# A constant thickness offset in linear-parabolic oxide growth

## Statement

Let the thickness $x$ of an oxide grown at constant temperature follow the linear-parabolic law

$$x^2+Ax=B(t+\tau),\qquad \tau=\frac{x_0^2+Ax_0}{B}. \tag{1}$$

Here $t\ge 0$ is the oxidation time, $x_0\ge 0$ is the thickness at $t=0$, and $A>0$ is a length. The parabolic rate constant is $B>0$, the linear rate constant is $K=B/A$, and the time shift $\tau$ accounts for the initial oxide.

Let every thickness, the initial one included, be read as $y=x+d$ with one and the same offset $d$, and let the times be free of error. Then the readings obey, with zero residual, a law of the same form,

$$y^2+A'y=B'(t+\tau'), \tag{2}$$

whose constants are

$$B'=B,\qquad A'=A-2d,\qquad \tau'=\frac{y_0^2+A'y_0}{B}=\tau+\frac{d(A-d)}{B}, \tag{3}$$

with $y_0=x_0+d$. For $d\ne A/2$ the apparent linear rate constant is

$$K'=\frac{B}{A-2d}. \tag{4}$$

It is positive for $d<A/2$. A fit returns these values provided that its time shift is either left free or computed from the reading $y_0$.

**Conventions.** A positive $d$ means that the readings are too large. A prime marks an apparent quantity, obtained from the readings. A dot marks a time derivative. The letters $a$, $b$ and $\theta$ stand for trial values of the length, the parabolic constant and the time shift in a fit.

Problem 1 derives the growth law. Problems 2 to 4 prove the statement and extend it to readings with scatter. Problems 5 and 6 give its consequences, and Problem 7 applies them to stylus readings of a steam oxide.

## Problem 1. The growth law

A planar oxide grows under the following premises:

- The oxidant concentration just inside the outer surface has the fixed value $C_\mathrm{s}$.
- The oxidant crosses the oxide by diffusion with a constant coefficient $D$.
- The transport is quasi-steady, so that the flux $J$ is the same at every depth.
- The interface consumes the flux $kC_\mathrm{i}$, where $C_\mathrm{i}$ is the concentration there and $k$ is a constant.
- A unit volume of new oxide takes up $N$ oxidant molecules.

Show that the thickness obeys (1) with $A=2D/k$ and $B=2DC_\mathrm{s}/N$, and solve for $x(t)$.

**Solution.** The diffusive flux equals the flux consumed at the interface:

$$J=\frac{D(C_\mathrm{s}-C_\mathrm{i})}{x}=kC_\mathrm{i}.$$

Eliminating $C_\mathrm{i}=J/k$ gives

$$J=\frac{C_\mathrm{s}}{1/k+x/D}. \tag{5}$$

The denominator is the sum of an interface resistance $1/k$ and a diffusion resistance $x/D$. The growth rate is $\dot x=J/N$. Multiplying numerator and denominator by $2D$ turns it into

$$\dot x=\frac{B}{A+2x},\qquad A=\frac{2D}{k},\qquad B=\frac{2DC_\mathrm{s}}{N}. \tag{6}$$

The product $(A+2x)\dot x$ is the time derivative of $x^2+Ax$. Integration from $t=0$ therefore gives $x^2+Ax=x_0^2+Ax_0+Bt$, which is (1). Completing the square and taking the root with $x+A/2>0$ yields

$$x(t)=-\frac{A}{2}+\sqrt{\left(x_0+\frac{A}{2}\right)^2+Bt}. \tag{7}$$

By (6) the rate tends to $K=B/A=kC_\mathrm{s}/N$ as $x\to0$. By (7) the ratio $x^2/t$ tends to $B$ as $t\to\infty$. These two limits define the linear and the parabolic regime.

## Problem 2. The law obeyed by the readings

Show that the readings $y=x+d$ satisfy (2) with the constants (3), for an offset of any size and either sign.

**Solution.** Insert $x=y-d$ into the left side of (1):

$$(y-d)^2+A(y-d)=y^2+(A-2d)\,y-d(A-d).$$

The coefficient of $y^2$ is still 1, the coefficient of $y$ has become $A-2d$, and a constant has appeared. With the abbreviation $g=d(A-d)$, equation (1) reads

$$y^2+(A-2d)\,y-g=B(t+\tau). \tag{8}$$

Moving $g$ to the right side gives (2) with $B'=B$, $A'=A-2d$ and $\tau'=\tau+g/B$. No term has been dropped, so the residual is zero at every time.

At $t=0$, equation (2) gives $B\tau'=y_0^2+A'y_0$. The apparent time shift is thus built from the initial reading and $A'$ by the same rule that builds $\tau$ from $x_0$ and $A$. This completes (3).

The result can be condensed into the identity

$$y+\frac{A'}{2}=x+\frac{A}{2}. \tag{9}$$

The law (7) fixes the growth of the combination $x+A/2$, and adding $d$ to $x$ while subtracting it from $A/2$ leaves that combination unchanged. The right side of (9) is positive, so the readings lie on the upper root of (2) whatever the sign of $A'$:

$$y(t)=-\frac{A'}{2}+\sqrt{\left(y_0+\frac{A'}{2}\right)^2+Bt}. \tag{10}$$

## Problem 3. Uniqueness of the fitted constants

Three readings $y_p$, $y_q$, $y_r$ without scatter are taken at times $t_p<t_q<t_r$. Show that there is a single law $y^2+ay=b(t+\theta)$ through them, and that its constants are those of (3).

**Solution.** By (10) the readings increase with time, so they are distinct. Define the inverse mean growth rates

$$s_{pq}=\frac{t_q-t_p}{y_q-y_p},\qquad s_{qr}=\frac{t_r-t_q}{y_r-y_q}.$$

Subtract the trial law at $t_p$ from the trial law at $t_q$ and divide by $y_q-y_p$. Do the same for the second pair. The time shift drops out and leaves

$$b\,s_{pq}=y_p+y_q+a,\qquad b\,s_{qr}=y_q+y_r+a.$$

The difference of these equations is $b(s_{qr}-s_{pq})=y_r-y_p$. Its right side is not zero, so neither factor on the left vanishes, and

$$b=\frac{y_r-y_p}{s_{qr}-s_{pq}},\qquad a=b\,s_{pq}-y_p-y_q,\qquad \theta=\frac{y_p^2+ay_p}{b}-t_p. \tag{11}$$

Thus the three readings admit at most one set of constants. Problem 2 supplies one, so $b=B$, $a=A'$ and $\theta=\tau'$.

Equation (11) also shows where the offset enters. The constant $b$ is built from differences of readings, in which $d$ cancels. The constant $a$ contains the sum of two readings with a minus sign, and so acquires $-2d$.

## Problem 4. Least squares with scatter

Let $z_n$ be readings at times $t_n$ that have arbitrary scatter but no offset, with at least three distinct values. Let $y_n=z_n+d$ be the same readings with the offset. Both sets are fitted by least squares with the same positive weights $w_n$, and the sign of $a$ is left unrestricted. Show that the two fits have the same $b$ and the same residuals, and that their values of $a$ differ by $2d$, when the residuals are taken

(a) in time,

(b) in thickness.

**Solution.** (a) Solved for the time, the trial law is a polynomial in the reading, with coefficients $c_0=-\theta$, $c_1=a/b$ and $c_2=1/b$. For the readings without offset the sum to be minimised is

$$S_t=\sum_n w_n\left(t_n-c_0-c_1z_n-c_2z_n^2\right)^2 .$$

A nonzero polynomial of degree at most 2 cannot vanish at three distinct points, so this linear problem has a unique minimiser. Assume that it has $c_2>0$. Now define

$$c_2'=c_2,\qquad c_1'=c_1-2dc_2,\qquad c_0'=c_0-dc_1+d^2c_2. \tag{12}$$

Expansion of the powers of $z+d$ shows that, for every $z$,

$$c_0'+c_1'(z+d)+c_2'(z+d)^2=c_0+c_1z+c_2z^2 .$$

The map (12) is one-to-one and onto, since replacing $d$ by $-d$ inverts it. Each trial polynomial for the $z_n$ is therefore paired with one for the $y_n$ that has the same residuals, and the minimiser is paired with the minimiser. Converting the coefficients back gives

$$b'=b,\qquad a'=a-2d,\qquad \theta'=\theta+\frac{d(a-d)}{b}.$$

(b) Write the trial curve with its initial thickness $\eta$ as a parameter,

$$Y(t;a,b,\eta)=-\frac a2+\sqrt{\left(\eta+\frac a2\right)^2+bt},\qquad b>0,\quad \eta+\frac a2>0,$$

and minimise $S_y=\sum_n w_n\,[z_n-Y(t_n;a,b,\eta)]^2$. The replacement $a\to a-2d$, $\eta\to\eta+d$ keeps $\eta+a/2$ fixed. It therefore maps the allowed parameter set onto itself, and

$$Y(t;a-2d,b,\eta+d)=Y(t;a,b,\eta)+d.$$

Curve and readings move by the same $d$, so every residual is preserved. Any minimiser for the $z_n$ becomes a minimiser for the $y_n$ with the same $b$ and with $a$ lowered by $2d$. The argument also holds when $\eta$ is pinned to the initial reading, because that reading moves by $d$ as well.

In both cases the residuals do not depend on $d$. No measure of the quality of the fit that is computed from them can reveal the offset.

## Problem 5. The apparent linear constant

(a) Show that the relative error of the linear rate constant is

$$\rho=\frac{K'}{K}-1=\frac{2d}{A-2d}, \tag{13}$$

and find the largest positive offset that keeps $\rho$ within a tolerance $\varepsilon>0$.

(b) Show that the growth rate at a given time is unaffected, and identify the rate that $K'$ represents.

(c) Let $B\propto e^{-\beta E_B}$ and $K\propto e^{-\beta E_K}$, where $\beta=1/(k_\mathrm{B}T)$, $k_\mathrm{B}$ is the Boltzmann constant and $T$ is the absolute temperature. Let the activation energies $E_B$ and $E_K$ and the offset be independent of temperature, with $d<A/2$. Show that the apparent activation energy $E_K'=-\partial\ln K'/\partial\beta$ is

$$E_K'=E_K+\rho\,(E_K-E_B). \tag{14}$$

**Solution.** (a) The definition $K'=B'/A'$ and (3) give (4). Division by $K=B/A$ gives $K'/K=A/(A-2d)$, and hence (13). The error depends on the ratio $d/A$, and the thicknesses at which the readings were taken do not enter. There are four cases with $d\neq0$:

- For $d<0$, $K'$ is positive and smaller than $K$.
- For $0<d<A/2$, $K'$ is larger than $K$ and grows without bound as $d$ approaches $A/2$.
- For $d=A/2$, $A'$ vanishes and the readings follow the pure parabola $y^2=B(t+\tau')$, although the interface resistance is not zero.
- For $d>A/2$, $A'$ and $K'$ are negative, while (10) still passes through every reading.

For $0<d<A/2$, the condition $\rho\le\varepsilon$ is $2d\le\varepsilon(A-2d)$. This gives

$$d\le d_{\max}=\frac{\varepsilon A}{2(1+\varepsilon)}. \tag{15}$$

(b) By (6) and (9),

$$\dot y=\frac{B}{A'+2y}=\frac{B}{A+2x}=\dot x .$$

The constant $K'$ is this rate extrapolated to $y=0$, that is, to $x=-d$, whereas $K$ is the rate at $x=0$. The bias comes from extrapolating the correct rate law to a displaced origin.

If $A'$ is converted into an interface coefficient by $A'=2D/k'$, then

$$\frac1{k'}=\frac1k-\frac dD .$$

The readings add a spurious diffusion resistance $d/D$ to the denominator of (5). The fit removes the same amount from the interface resistance, so the sum is preserved.

(c) Since $A=B/K\propto e^{\beta(E_K-E_B)}$, its derivative is $\partial A/\partial\beta=(E_K-E_B)A$. Differentiating $\ln K'=\ln B-\ln(A-2d)$ gives

$$E_K'=E_B+(E_K-E_B)\frac{A}{A-2d}.$$

Inserting $A/(A-2d)=1+\rho$ gives (14). For $d\ne0$ and $E_K\ne E_B$, $\rho$ varies with temperature through $A$, so the plot of $\ln K'$ against $\beta$ is curved and (14) is a local value. The activation energy of $B$ is unchanged, because $B'=B$ at each temperature.

## Problem 6. An independently known initial thickness

Let $0<d<A/2$, and let the true initial thickness $x_0$ be known from a separate measurement.

(a) The time shift is held at its true value $\tau$, while the readings carry the offset. The law $y^2+A''y=B''(t+\tau)$ is passed through two readings $y_p<y_q$. Show that $B''<B$ and that this law misses every other reading.

(b) Show that a fit with a free time shift, combined with $x_0$, yields the true $A$ and the offset, and that the readings of one growth curve by themselves do not.

**Solution.** (a) Divide (8) and the trial law by $y$, which is positive:

$$\frac{t+\tau}{y}=\frac1B\left(y+A'-\frac gy\right),\qquad \frac{t+\tau}{y}=\frac{y+A''}{B''}.$$

The second expression is a straight line in $y$. The first contains the term $-g/y$, with $g=d(A-d)>0$. The chord of the first expression between $y_p$ and $y_q$ has the slope and intercept

$$\frac1{B''}=\frac1B\left(1+\frac{g}{y_py_q}\right),\qquad \frac{A''}{B''}=\frac1B\left(A'-\frac g{y_p}-\frac g{y_q}\right).$$

Hence

$$B''=\frac{B}{1+g/(y_py_q)},\qquad A''=\frac{A'-g/y_p-g/y_q}{1+g/(y_py_q)}. \tag{16}$$

Because $g>0$, $B''$ is smaller than $B$, by an amount that depends on the readings chosen. The time residual at a reading $y$ is $y$ times the difference between the curve and its chord:

$$\Delta t=t+\tau-\frac{y^2+A''y}{B''}=\frac{g\,(y-y_p)(y_q-y)}{B\,y_py_q}. \tag{17}$$

It vanishes at $y_p$ and $y_q$, is positive between them and is negative outside. The condition on the time shift in the statement is therefore needed: the shift has to absorb the constant $g$.

(b) From (3) and from (9) at $t=0$,

$$A'^2+4B\tau'=(A'+2y_0)^2=(A+2x_0)^2 .$$

Since $A+2x_0>0$, the positive root applies:

$$A=\sqrt{A'^2+4B\tau'}-2x_0,\qquad d=\frac{A-A'}{2}. \tag{18}$$

If $x_0$ is unknown, consider the replacement of $(A,x_0,d)$ by $(A+2\delta,\;x_0-\delta,\;d+\delta)$, for any $\delta$ that keeps the first entry positive and the second non-negative. It leaves $A'$ and $y_0$ unchanged, and by (10) it leaves every reading unchanged. Further readings of the same growth curve therefore cannot separate $A$ from $d$.

## Problem 7. A stylus step offset of 5 nm in steam oxidation at 1000 °C

Silicon is oxidised in steam at 1000 °C. Each thickness is read with a stylus as the height of a step etched through the oxide. Every step, including that of the initial oxide, reads too large by $d$ = 5 nm.

Describe the oxide by a model with the assumed parameters $A$ = 200 nm, $B$ = 80 nm²/s and $x_0$ = 10 nm, and the assumed activation energies $E_B$ = 0.8 eV and $E_K$ = 2.0 eV. All results below belong to this model.

(a) Compute the readings at the times listed in the table below.

(b) Extract the apparent constants from the readings $n=0$, 2 and 5.

(c) Find the errors of the linear constant and of its activation energy, and the largest offset compatible with a tolerance of 1 % on the linear constant.

(d) Add the made-up errors $e_n$ of the table to the thicknesses, and fit them with and without the offset.

(e) Find the effect of holding the time shift at its true value, and recover $A$ and $d$ from the known $x_0$.

**Solution.** (a) The true time shift is $\tau$ = 26.25 s, and the true linear constant is $K$ = 0.4000 nm/s. Equation (7) gives the thicknesses $x_n$, and the readings are $y_n=x_n+d$.

| $n$ | $t_n$ (s) | $x_n$ (nm) | $y_n$ (nm) | $e_n$ (nm), for part (d) |
|---|---|---|---|---|
| 0 | 0 | 10.00 | 15.00 | 0.5 |
| 1 | 300 | 90.00 | 95.00 | -1.0 |
| 2 | 600 | 145.15 | 150.15 | 1.0 |
| 3 | 1200 | 228.79 | 233.79 | -0.5 |
| 4 | 2400 | 351.77 | 356.77 | 1.0 |
| 5 | 4800 | 529.36 | 534.36 | -1.0 |

(b) The inverse mean growth rates are $s_{02}$ = 4.4394 s/nm and $s_{25}$ = 10.931 s/nm. Equation (11) then gives

- $B'$ = 80.00 nm²/s, equal to $B$;
- $A'$ = 190.0 nm, lower than $A$ by $2d$ = 10.0 nm;
- $\tau'$ = 38.44 s, larger than $\tau$ by $g/B$ = 12.19 s.

These values agree with (3). A least-squares fit to all six readings returns the same constants, since the law passes through each reading.

(c) By (4) the apparent linear constant is $K'$ = 0.4211 nm/s. By (13) it is too large by $\rho$ = 5.26 %. This error exceeds the relative error of the thickest reading, $d/x_5$ = 0.945 %, because it is set by $A$ and not by the film thickness.

Equation (14) gives a local apparent activation energy of 2.063 eV, which is too large by 63.2 meV. By (15) the tolerance of 1 % requires $d\le$ 0.990 nm, and the stylus offset exceeds this limit.

(d) Take $z_n=x_n+e_n$ and minimise $S_t$ with equal weights, once for the $z_n$ and once for $z_n+d$.

| Data | $b$ (nm²/s) | $a$ (nm) | Root-mean-square residual (s) |
|---|---|---|---|
| scatter, no offset | 78.896 | 191.25 | 6.46 |
| scatter and offset | 78.896 | 181.25 | 6.46 |

The two fits have the same parabolic constant and the same residual. Their values of $a$ differ by 10.00 nm, which is $2d$, as Problem 4 requires.

(e) Here $g$ = 975 nm². Holding the time shift at $\tau$ and passing the law through the readings $n=1$ and $n=5$ gives, by (16), $B''$ = 78.49 nm²/s and $A''$ = 174.6 nm. The parabolic constant is now too small by 1.88 %. The linear constant $B''/A''$ = 0.4497 nm/s is too large by 12.4 %, more than twice the error found in (c). By (17) this law misses the reading $n=3$ by $\Delta t$ = 10.0 s.

With the time shift left free, the constants of (b) and the known $x_0$ enter (18). They give $A$ = 200.0 nm and $d$ = 5.00 nm. The corrected linear constant is $B/(A'+2d)$ = 0.4000 nm/s, the true value of the model, and $B$ = 80.00 nm²/s needs no correction.

The offset $d$ is varied in the figure, which shows the fitted constants divided by their true values for $A$ = 200 nm, $B$ = 80 nm²/s and $x_0$ = 10 nm, with the stylus offset of 5 nm marked. With the time shift free, $B'$ equals $B$ at every offset, while $K'$ rises above $K$ according to (13). With the time shift held at $\tau$ and the law passed through the readings $n=1$ and $n=5$, the error of the linear constant is more than twice as large, and the parabolic constant falls below its true value.

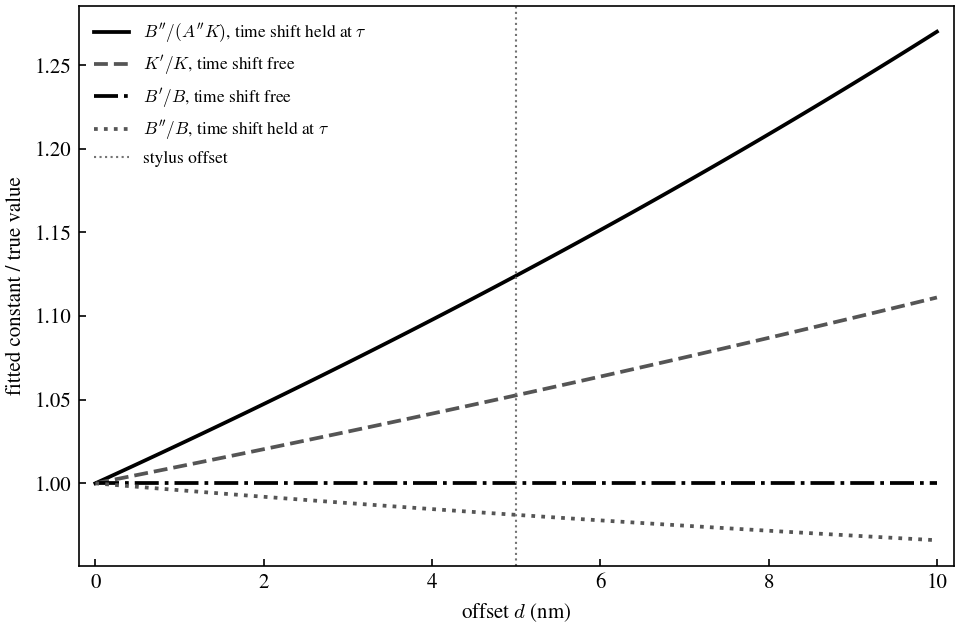

